Dear colleague,

Within the model stated below, the equilibrium constant of $\mathrm{H_2+D_2\rightleftharpoons 2\,HD}$ at a given temperature is fixed by the nuclear masses and spins, one force constant and one bond length. I derive it for you twice: first by summing over the energy levels of each molecule, then by following the nuclei along paths in imaginary time, with no list of levels. The same formulas cover $\mathrm{{}^{14}N_2+{}^{15}N_2\rightleftharpoons 2\,{}^{14}N{}^{15}N}$, which serves as the comparison.

\section*{Model and conventions}

Call the lighter isotope A and the heavier B, and write the reaction as $AA+BB\rightleftharpoons 2\,AB$. The indices $a,b$ stand for either isotope. A nucleus has mass $m_a$, spin $I_a$ and $s_a=2I_a+1$ spin states. Interchanging two identical nuclei multiplies the wave function by $\eta_a=(-1)^{2I_a}$. I make four assumptions.

\begin{enumerate}
\item The molecules form an ideal gas at temperature $T$, dilute enough for Boltzmann statistics of whole molecules, in a volume $V$ large enough for classical motion of the centre of mass.
\item All three molecules share one Born--Oppenheimer potential, that of a ${}^1\Sigma_g^+$ state, with bond length $r_0$ and force constant $f$. Energies are measured from its minimum. Interchanging identical nuclei swaps their spins and reverses the unit vector $\mathbf n$ along the bond, leaving the centre of mass and the stretch unchanged.
\item Each molecule is a rigid rotor and a harmonic oscillator, and its energy does not depend on the nuclear spins.
\item All states are in thermal equilibrium, including the ortho and para forms of $AA$ and $BB$.
\end{enumerate}

With total mass $M=m_a+m_b$ and reduced mass $\mu=m_am_b/M$, the Hamiltonian is
\begin{equation}\label{eq:ham}
\hat H=\frac{\mathbf P^2}{2M}+\frac{\mathbf L^2}{2\mu r_0^2}+\frac{p^2}{2\mu}+\frac{fx^2}{2},
\end{equation}
where $\mathbf P$ is the total momentum, $\mathbf L$ the angular momentum, and $x$ the stretch, which runs over the real line and has momentum $p$. I use $\beta=1/k_BT$, $\omega=(f/\mu)^{1/2}$ and
\begin{equation}
\theta=\frac{\hbar^2}{2\mu r_0^2k_B},\qquad t=\frac{\theta}{T},\qquad u=\beta\hbar\omega,\qquad \lambda_m=\left(\frac{2\pi\hbar^2\beta}{m}\right)^{1/2}.
\end{equation}
For any molecular quantity $y$, define
\begin{equation}
\mathcal R[y]=\frac{y_{AB}^2}{y_{AA}\,y_{BB}},\qquad \Delta[y]=2y_{AB}-y_{AA}-y_{BB},
\end{equation}
so that $\ln\mathcal R[y]=\Delta[\ln y]$. By assumption 1, a species of $N$ molecules with partition function $q$ has chemical potential $-k_BT\ln(q/N)$. Equilibrium requires $\Delta$ of the chemical potential to vanish, and therefore
\begin{equation}\label{eq:mass}
K\equiv\frac{N_{AB}^2}{N_{AA}N_{BB}}=\mathcal R[q].
\end{equation}
The reaction conserves the number of molecules, so you obtain the same $K$ from partial pressures or mole fractions.

The masses enter through
\begin{equation}
\delta=\frac{m_B-m_A}{m_B+m_A},\qquad g=\frac{(m_A+m_B)^2}{4m_Am_B}=\frac{1}{1-\delta^2}.
\end{equation}
Substitution gives $\mathcal R[M]=g$ and $\mathcal R[\mu]=1/g$. Since $1/\mu=1/m_a+1/m_b$, we also have $\Delta[1/\mu]=0$. Both $t$ and $u^2$ are proportional to $1/\mu$, with coefficients common to the three molecules, so
\begin{equation}\label{eq:ids}
\mathcal R[t]=g,\qquad \mathcal R[u]=g^{1/2},\qquad \Delta[t]=0,\qquad \Delta[u^2]=0.
\end{equation}
The frequencies obey $\omega_{AA}^2=(1+\delta)\,\omega_{AB}^2$ and $\omega_{BB}^2=(1-\delta)\,\omega_{AB}^2$. The change of zero-point energy in the reaction is then
\begin{equation}\label{eq:zpe}
\Delta E_0=\frac{\hbar}{2}\Delta[\omega]=\frac{\hbar\omega_{AB}}{2}\left(2-\sqrt{1+\delta}-\sqrt{1-\delta}\right),
\end{equation}
which is positive because the square root is concave.

\section*{The result}

For classical rotation and frozen vibration, meaning $t\ll1\ll u$ for all three molecules,
\begin{equation}\label{eq:main}
K\simeq4\,g^{1/2}\,e^{-\Delta E_0/k_BT},
\end{equation}
and there is no correction of first order in $t$. As $T\to\infty$, $K$ tends to 4. If one isotope has spin $1/2$ and the other spin 1, then as $T\to0$
\begin{equation}\label{eq:low}
K\simeq6\,g^{3/2}\,e^{-\Delta E_0/k_BT},
\end{equation}
in the sense that the ratio of the two sides tends to 1. For hydrogen with $m_B=2m_A$, $g=9/8$.

\section*{First derivation: the sum over levels}

The internal levels of \eqref{eq:ham} are $k_B\theta J(J+1)+\hbar\omega(v+\tfrac12)$, with $J,v=0,1,2,\dots$ and rotational degeneracy $2J+1$. Translation contributes $V/\lambda_M^3$ and the sum over $v$ is geometric, so
\begin{equation}\label{eq:q}
q=\frac{V}{\lambda_M^3}\,\frac{e^{-u/2}}{1-e^{-u}}\;z,
\end{equation}
where $z$ is the sum over the allowed rotational and nuclear-spin states.

Reversing $\mathbf n$ multiplies a rotational state by $(-1)^J$. Two identical nuclei have $s_a(s_a+1)/2$ symmetric and $s_a(s_a-1)/2$ antisymmetric spin states. The product of the rotational and spin signs must equal $\eta_a$, so each state of even $J$ comes with $s_a(s_a+\eta_a)/2$ spin states and each state of odd $J$ with $s_a(s_a-\eta_a)/2$. These weights are 1 and 3 for spin $1/2$, and 6 and 3 for spin 1. In $AB$ all $s_As_B$ spin states accompany every $J$. Let $S_e$ and $S_o$ be the sums of $(2J+1)e^{-tJ(J+1)}$ over even and odd $J$, taken at the $t$ of the molecule concerned. Then
\begin{equation}\label{eq:z}
z_{aa}=\frac{s_a(s_a+\eta_a)}{2}S_e+\frac{s_a(s_a-\eta_a)}{2}S_o,\qquad z_{AB}=s_As_B(S_e+S_o).
\end{equation}
Since $\lambda_M^{-3}\propto M^{3/2}$, equations \eqref{eq:mass} and \eqref{eq:q} give the equilibrium constant of the model at any temperature:
\begin{equation}\label{eq:full}
K=g^{3/2}\,\mathcal R[z]\;e^{-\Delta E_0/k_BT}\,\frac{(1-e^{-u_{AA}})(1-e^{-u_{BB}})}{(1-e^{-u_{AB}})^2}.
\end{equation}

To evaluate $z$ for small $t$, write $J(J+1)=(J+\tfrac12)^2-\tfrac14$. With $\phi(y)=ye^{-y^2}$ and $\epsilon=2\sqrt t$, the two sums become
\begin{equation}
S_{e,o}=\frac{2e^{t/4}}{\sqrt t}\sum_{n=0}^\infty\phi\big((n+\alpha)\epsilon\big),
\end{equation}
where $\alpha=1/4$ for even $J$ and $\alpha=3/4$ for odd $J$. For a smooth function that decays rapidly together with its derivatives, the Euler--Maclaurin formula gives the asymptotic series
\begin{equation}
\sum_{n=0}^\infty\phi\big((n+\alpha)\epsilon\big)\sim\frac1\epsilon\int_0^\infty\phi\,dy-\sum_{j=0}^\infty\frac{\mathcal B_{j+1}(\alpha)}{(j+1)!}\,\phi^{(j)}(0)\,\epsilon^j,
\end{equation}
with $\mathcal B_j$ the Bernoulli polynomials. Our $\phi$ is odd, so the polynomials that appear have even order, and these satisfy $\mathcal B_{2j}(\alpha)=\mathcal B_{2j}(1-\alpha)$. Hence $S_e$ and $S_o$ have the same series to every order in $t$. Inserting $\int_0^\infty\phi\,dy=1/2$, $\phi'(0)=1$, $\phi'''(0)=-6$, $\mathcal B_2(1/4)=-1/48$ and $\mathcal B_4(1/4)=7/3840$, we find
\begin{equation}
S_{e,o}\sim\frac{e^{t/4}}{2t}\left(1+\frac{t}{12}+\frac{7t^2}{480}+\dots\right)=\frac{1}{2t}\left(1+\frac t3+\frac{t^2}{15}+\dots\right).
\end{equation}
The two weights in $z_{aa}$ add up to $s_a^2$, so
\begin{equation}\label{eq:zser}
z_{ab}\sim\frac{s_as_b}{\sigma t}\left(1+\frac t3+\frac{t^2}{15}+\dots\right),
\end{equation}
where the symmetry number $\sigma$ has come out as 2 for like nuclei and 1 for unlike nuclei.

In $\mathcal R[z]$ the spin factors cancel, the symmetry numbers give 4, and $1/t$ gives $1/g$. The logarithm of the bracket is $t/3+t^2/90+O(t^3)$. Its first term drops out because $\Delta[t]=0$. The same identity makes $t_{AB}$ the mean of $t_{AA}$ and $t_{BB}$, whence $\Delta[t^2]=-(t_{AA}-t_{BB})^2/2$ and
\begin{equation}\label{eq:rot}
\mathcal R[z]=\frac4g\exp\left[-\frac{(t_{AA}-t_{BB})^2}{180}+O(t^3)\right].
\end{equation}

The three regimes now follow from \eqref{eq:full}. For $t\ll1\ll u$, the last fraction tends to 1 and $\mathcal R[z]$ to $4/g$, which gives \eqref{eq:main}; equation \eqref{eq:rot} shows that the rotational correction starts at second order. For $T\to\infty$, the exponential tends to 1 and the last fraction to $1/\mathcal R[u]=g^{-1/2}$, so
\begin{equation}
K\to g^{3/2}\cdot\frac4g\cdot g^{-1/2}=4.
\end{equation}
For $T\to0$, the level $J=0$ dominates, so that $S_e\to1$ and $S_o\to0$. By \eqref{eq:z},
\begin{equation}\label{eq:ground}
\mathcal R[z]\to\frac{4s_As_B}{(s_A+\eta_A)(s_B+\eta_B)}.
\end{equation}
For spins $1/2$ and 1 the lowest levels of the like pairs have weights 1 and 6, and that of the unlike pair has weight 6. The limit is $6^2/(1\cdot6)=6$, and \eqref{eq:low} follows.

\section*{Second derivation: paths in imaginary time}

I now evaluate $q$ as a trace of $e^{-\beta\hat H}$ in the position basis. The plan is to compute the classical phase-space integral and then multiply it by the quantum factors for exchange, stretching and orientation.

\subsection*{Exchange}

Let $q^{d}$ be the spatial trace for two labelled nuclei. For unlike nuclei, $q_{AB}=s_As_B\,q^d_{AB}$. For like nuclei the trace must include the projector $(1+\eta_a\hat\Pi)/2$, where $\hat\Pi$ interchanges them. In spin space the identity has trace $s_a^2$. The interchange has trace $s_a$, because a product of two spin basis states contributes 1 when they are equal and 0 otherwise.

In position space $\hat\Pi$ acts on the orientation alone. Define the orientational kernel
\begin{equation}
G(\gamma,t)=\langle\mathbf n'|\,e^{-t\mathbf L^2/\hbar^2}\,|\mathbf n\rangle,
\end{equation}
where $\gamma$ is the angle between $\mathbf n$ and $\mathbf n'$. The direct term contains $G(0,t)$, from paths that return to their start. The exchange term contains $G(\pi,t)$, from paths that end at the antipode. Thus
\begin{equation}\label{eq:exch}
q_{aa}=\frac{s_a^2}{2}\,q^d_{aa}\left(1+\frac{\eta_a}{s_a}X_{aa}\right),\qquad X=\frac{G(\pi,t)}{G(0,t)}.
\end{equation}

\subsection*{The classical integral}

In the classical value of $q^d$, three Gaussian momentum integrals carry the mass $M$ and three carry $\mu$, one along the bond and two across it. They give $\lambda_M^{-3}\lambda_\mu^{-3}$, which equals $\lambda_{m_a}^{-3}\lambda_{m_b}^{-3}$ because $M\mu=m_am_b$. The integral over positions gives $VC$, so
\begin{equation}\label{eq:cl}
q^{cl}_{ab}=\frac{VC}{\lambda_{m_a}^3\lambda_{m_b}^3},\qquad C=4\pi r_0^2\left(\frac{2\pi}{\beta f}\right)^{1/2}.
\end{equation}
The factor $C$ contains no mass, and each nucleus brings its own thermal wavelength to whichever molecule it occupies. The reaction conserves the nuclei, so $\mathcal R[q^{cl}]=1$.

The Hamiltonian \eqref{eq:ham} is a sum of commuting parts for translation, rotation and vibration. We may therefore write $q^d=q^{cl}F_vF_r$, where $F_v$ and $F_r$ are the ratios of the quantum to the classical trace for stretch and orientation. With \eqref{eq:exch},
\begin{equation}\label{eq:path}
K=\frac{4\,\mathcal R[F_v]\,\mathcal R[F_r]}{(1+\eta_AX_{AA}/s_A)(1+\eta_BX_{BB}/s_B)}.
\end{equation}
The 4 comes from the factor $1/2$ in each of the two projectors.

\subsection*{The stretch}

Feynman's representation of the trace is an integral over closed paths $x(\tau)$, $0\le\tau\le\beta\hbar$, with weight $e^{-\mathcal S/\hbar}$ and action $\mathcal S=\int(\mu\dot x^2+fx^2)\,d\tau/2$. Expand the path as
\begin{equation}
x(\tau)=x_0+\sum_{n=1}^\infty(\xi_n\cos\nu_n\tau+\zeta_n\sin\nu_n\tau),\qquad\nu_n=\frac{2\pi n}{\beta\hbar}.
\end{equation}
Orthogonality of the modes gives
\begin{equation}
\frac{\mathcal S}{\hbar}=\frac{\beta fx_0^2}{2}+\frac{\beta\mu}{4}\sum_{n=1}^\infty(\nu_n^2+\omega^2)(\xi_n^2+\zeta_n^2).
\end{equation}
The measure is that of a free particle of mass $\mu$. With its normalisation $1/\lambda_\mu$, the integral over $x_0$ reproduces the classical factor already counted in \eqref{eq:cl}. Each pair $\xi_n,\zeta_n$ contributes $\nu_n^2/(\nu_n^2+\omega^2)$ relative to the free particle. Euler's product for the hyperbolic sine then gives
\begin{equation}\label{eq:Fv}
F_v=\prod_{n=1}^\infty\left(1+\frac{u^2}{4\pi^2n^2}\right)^{-1}=\frac{u/2}{\sinh(u/2)}.
\end{equation}
For $u\gg1$ this becomes $ue^{-u/2}$, and \eqref{eq:ids} and \eqref{eq:zpe} yield
\begin{equation}\label{eq:frozen}
\mathcal R[F_v]\simeq g^{1/2}e^{-\Delta E_0/k_BT}.
\end{equation}
For arbitrary $u$, use $\Delta[u^2]=0$ in each factor of the product:
\begin{equation}\label{eq:prod}
\mathcal R[F_v]=\prod_{n=1}^\infty\left[1-\left(\frac{u_{AA}^2-u_{BB}^2}{8\pi^2n^2+u_{AA}^2+u_{BB}^2}\right)^2\right].
\end{equation}
Every factor lies between 0 and 1, and the product tends to 1 as $T\to\infty$.

\subsection*{The orientation}

The orientational trace is $4\pi G(0,t)$ and its classical value is $4\pi r_0^2/\lambda_\mu^2=1/t$, so $F_r=4\pi t\,G(0,t)$. Since $\mathbf L^2=-\hbar^2\nabla^2$ on the unit sphere, $G$ solves the diffusion equation
\begin{equation}
\partial_tG=\nabla^2G=\partial_\gamma^2G+\cot\gamma\,\partial_\gamma G,
\end{equation}
starting from a unit point source at $\gamma=0$. For small $t$ and $\gamma<\pi$, the short-time expansion of a diffusion kernel has the form
\begin{equation}
G\sim\frac{e^{-\gamma^2/4t}}{4\pi t}\sum_{j=0}^\infty W_j(\gamma)\,t^j,\qquad W_0(0)=1,
\end{equation}
with each $W_j$ regular at $\gamma=0$. Substituting and collecting powers of $t$ gives
\begin{equation}\label{eq:transport}
\gamma W_j'+\left(j+\frac{\gamma\cot\gamma-1}{2}\right)W_j=\nabla^2W_{j-1},\qquad W_{-1}=0.
\end{equation}
The regular solutions for $j=0$ and $j=1$ are
\begin{equation}
W_0=\left(\frac{\gamma}{\sin\gamma}\right)^{1/2},\qquad W_1=\frac{W_0}{4}\left(1+\frac{1-\gamma\cot\gamma}{\gamma^2}\right)=\frac13+\frac{\gamma^2}{30}+\dots
\end{equation}
At the origin $\nabla^2\gamma^2=4$, so \eqref{eq:transport} with $j=2$ gives $2W_2(0)=4/30$. Therefore $F_r=1+t/3+t^2/15+\dots$, and with $\Delta[t]=0$,
\begin{equation}\label{eq:Fr}
\ln\mathcal R[F_r]=\frac{\Delta[t]}{3}+\frac{\Delta[t^2]}{90}+O(t^3)=-\frac{(t_{AA}-t_{BB})^2}{180}+O(t^3).
\end{equation}
For the exchange term I use Varadhan's theorem: on a smooth closed surface, $t\ln G$ tends to $-\gamma^2/4$ as $t\to0$, with $\gamma$ the geodesic distance. It gives $t\ln X\to-\pi^2/4$, so $X$ vanishes faster than any power of $t$.

For large $t$ the kernel becomes uniform. To see this, note that diffusion conserves $\int G\,d\Omega=1$, and that $D(t)=\int(G-1/4\pi)^2\,d\Omega$ obeys $dD/dt=-2\int|\nabla G|^2\,d\Omega$. By the Poincar\'e inequality on the sphere, $D$ decays exponentially. The composition law of the kernel and the Cauchy--Schwarz inequality give $|G(\gamma,2t)-1/4\pi|\le D(t)$ at every angle. Hence
\begin{equation}\label{eq:long}
F_r\simeq t,\qquad X\to1\qquad(t\to\infty).
\end{equation}

\subsection*{The three regimes}

For $t\ll1\ll u$, the denominator of \eqref{eq:path} tends to 1 faster than any power of $t$, and $\mathcal R[F_r]$ differs from 1 at second order. Equation \eqref{eq:frozen} then gives \eqref{eq:main}, again with no first-order correction.

With classical rotation, meaning $F_r=1$ and $X=0$, we have $K=4\mathcal R[F_v]$. By \eqref{eq:prod} this is below 4 at every temperature and tends to 4 as $T\to\infty$. You should therefore not read the prefactor $4g^{1/2}$ of \eqref{eq:main} as a high-temperature limit: it belongs to the range $u\gg1$.

For $T\to0$, equation \eqref{eq:long} gives $\mathcal R[F_r]\to\mathcal R[t]=g$, so
\begin{equation}
K\simeq\frac{4\,g^{3/2}\,e^{-\Delta E_0/k_BT}}{(1+\eta_A/s_A)(1+\eta_B/s_B)}.
\end{equation}
For spins $1/2$ and 1 the denominator is $(1-\tfrac12)(1+\tfrac13)=\tfrac23$, which gives \eqref{eq:low}. For general spins the prefactor agrees with \eqref{eq:ground}.

\section*{Hydrogen and nitrogen in numbers}

The numbers that follow belong to two model gases. For hydrogen I take masses of 1 and 2 amu, with assumed spins 0.5 for H and 1 for D, an assumed bond length of 0.75 \AA{} and an assumed wavenumber $\omega_{AA}/2\pi c$ of 4400 cm$^{-1}$, where $c$ is the speed of light. For nitrogen I take masses of 14 and 15 amu, with assumed spins 1 and 0.5 respectively, an assumed bond length of 1.1 \AA{} and an assumed wavenumber $\omega_{AA}/2\pi c$ of 2400 cm$^{-1}$.

The range of \eqref{eq:main} is $\theta_{AA}\ll T\ll\hbar\omega_{BB}/k_B$. These bounds are 86.2 K and 4476 K for hydrogen, and 2.86 K and 3336 K for nitrogen. For hydrogen $\delta=1/3$ and $\Delta E_0=(\sqrt3-1-1/\sqrt2)\,\hbar\omega_{AA}/2$, so
\begin{equation}
K\simeq4\left(\frac98\right)^{1/2}e^{-\Delta E_0/k_BT}= 4.24\,\exp\left(- 79.0\,\mathrm K/T\right),
\end{equation}
which is 3.26 at 298 K. For nitrogen $\delta=1/29$, and
\begin{equation}
K\simeq 4.0024\,\exp\left(- 0.505\,\mathrm K/T\right),
\end{equation}
which is 3.996 at the same temperature. Both gases pair a spin $1/2$ with a spin 1, so \eqref{eq:low} holds for both, with prefactors 7.16 for hydrogen and 6.011 for nitrogen. The table compares the limiting forms with the full expression \eqref{eq:full}.

\begin{center}
\begin{tabular}{r|ccc|cc}
 & \multicolumn{3}{c|}{hydrogen model} & \multicolumn{2}{c}{nitrogen model}\\
$T$ (K) & Eq.~\eqref{eq:full} & Eq.~\eqref{eq:main} & Eq.~\eqref{eq:low} & Eq.~\eqref{eq:full} & Eq.~\eqref{eq:main}\\
\hline
10 & 0.00267 & 0.00158 & 0.00267 & 3.8050 & 3.8054\\
30 & 0.499 & 0.305 & 0.515 & 3.9356 & 3.9356\\
100 & 2.262 & 1.926 & 3.251 & 3.9822 & 3.9822\\
298 & 3.258 & 3.255 & -- & 3.9956 & 3.9956\\
1000 & 3.901 & 3.921 & -- & 3.9997 & 4.0004\\
3000 & 3.997 & 4.132 & -- & 4.0000 & 4.0017
\end{tabular}
\end{center}

In the first row the hydrogen model follows \eqref{eq:low} to better than one part in a thousand. In the last row both models lie within one part in a thousand of 4, while the frozen-vibration formula has risen above 4.

Where does each limiting form take over from the other? The plot shows $K$ against $T$ for the hydrogen model, with the masses, spins, bond length and force constant fixed as above, from the full expression \eqref{eq:full} and from the forms \eqref{eq:main} for $t\ll1\ll u$ and \eqref{eq:low} for $T\to0$. The full curve follows \eqref{eq:low} well below $\theta_{AA}=86.2$ K, passes over to \eqref{eq:main} as $T$ rises through $\theta_{AA}$, and leaves it again to level off at 4, while \eqref{eq:main} climbs on towards 4.24.

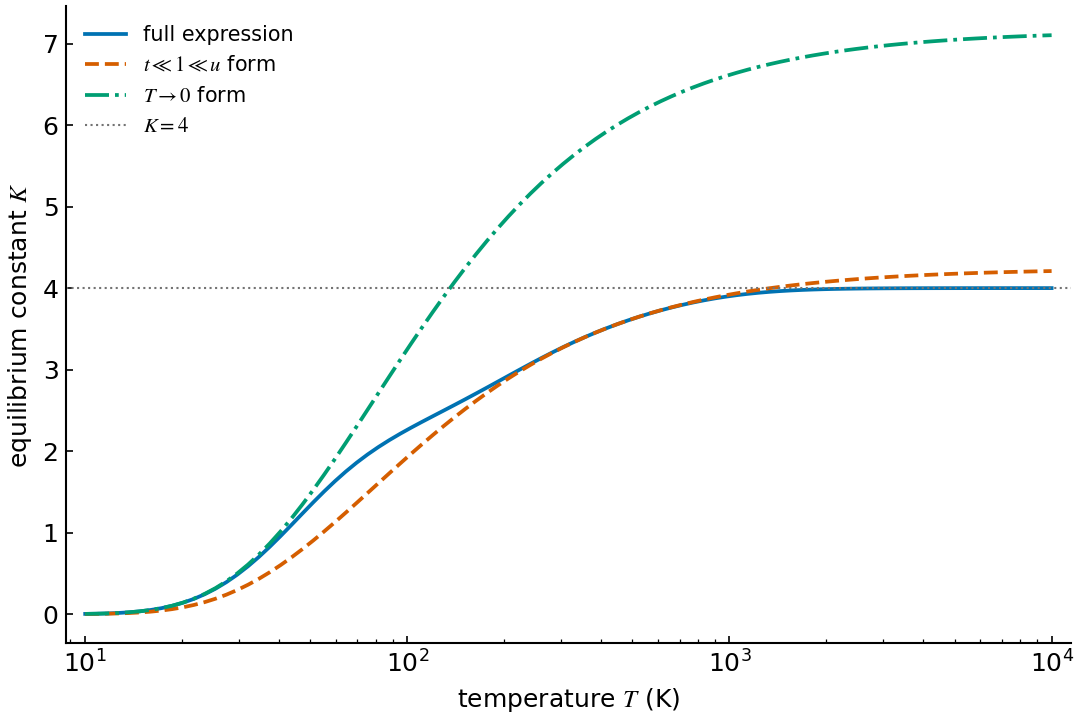

At 298 K the term $t/3$ raises the rotational sum of $\mathrm H_2$ by 9.6 per cent, yet it drops out of $K$. The second-order term in \eqref{eq:Fr} lowers $K$ by 0.012 per cent. To evaluate the exchange factor, expand $G$ in rotational states, which gives $X=(S_e-S_o)/(S_e+S_o)$. The denominator of \eqref{eq:path} then raises $K$ by 0.100 per cent, a larger effect than the second-order term, although it is absent from the power series. With all orders included, \eqref{eq:full} exceeds \eqref{eq:main} by 0.086 per cent.

To see why nitrogen stays closer to 4, expand \eqref{eq:main} in $\delta$. We have $\ln g=\delta^2+O(\delta^4)$ and, from \eqref{eq:zpe}, $\Delta E_0=\hbar\omega_{AB}\delta^2/8+O(\delta^4)$, so
\begin{equation}
\ln\frac K4=-\frac{\delta^2}{8}\,(u_{AB}-4)+O(\delta^4).
\end{equation}
The departure from 4 is quadratic in the relative mass difference. If you prepare equal numbers of A and B nuclei, then $N_{AA}=N_{BB}$ and the mole fraction of $AB$ is $\sqrt K/(2+\sqrt K)$. At 298 K it is 0.4744 for the hydrogen model and 0.4999 for the nitrogen model, against $1/2$ for $K=4$.

\section*{What each route assumes}

Both routes rest on assumptions 1 to 4, on the mass-action law \eqref{eq:mass} and on the identities \eqref{eq:ids}. Their agreement therefore checks the calculation within that model.

The sum over levels takes as input the spectrum of \eqref{eq:ham}, its degeneracies and the sign $(-1)^J$ under interchange. From these it gives \eqref{eq:full} at every temperature without further approximation. Its small-$t$ form needs the Euler--Maclaurin series, which is asymptotic and does not distinguish $S_e$ from $S_o$ at any order. In this route the factor $g^{1/2}$ is the product of $g^{3/2}$ from translation and $1/g$ from rotation.

The path route takes as input the projector on states of the proper symmetry, Feynman's representation of the trace, and three properties of diffusion on a sphere: the short-time expansion, Varadhan's theorem and relaxation to uniformity. It gives the vibrational factor at every temperature and the orientational factors in the limits of small and large $t$. Here the classical mass factors cancel among themselves, and $g^{1/2}$ comes from the quantum factor of the stretch.

The path route needs assumption 3 to separate $F_v$ from $F_r$, but its classical step holds without it. For any potential $U(r)$ common to the three molecules, the Cartesian momentum integrals give \eqref{eq:cl} with $C=\int e^{-\beta U}d^3r$, taken over a common range of separations that defines the molecule. Classical nuclei thus have $K=4$ whatever the shape of the potential.

In both routes the cancellation of the first rotational correction follows from $1/\mu=1/m_a+1/m_b$ and the common bond length. The values of the nuclear spins drop out of \eqref{eq:main} and of the limit 4. They enter the factor 6, which also needs assumption 4: for \eqref{eq:low} to describe your sample, the molecules of odd $J$ must convert to even $J$ as it cools, so that all three species reach $J=0$.

With best regards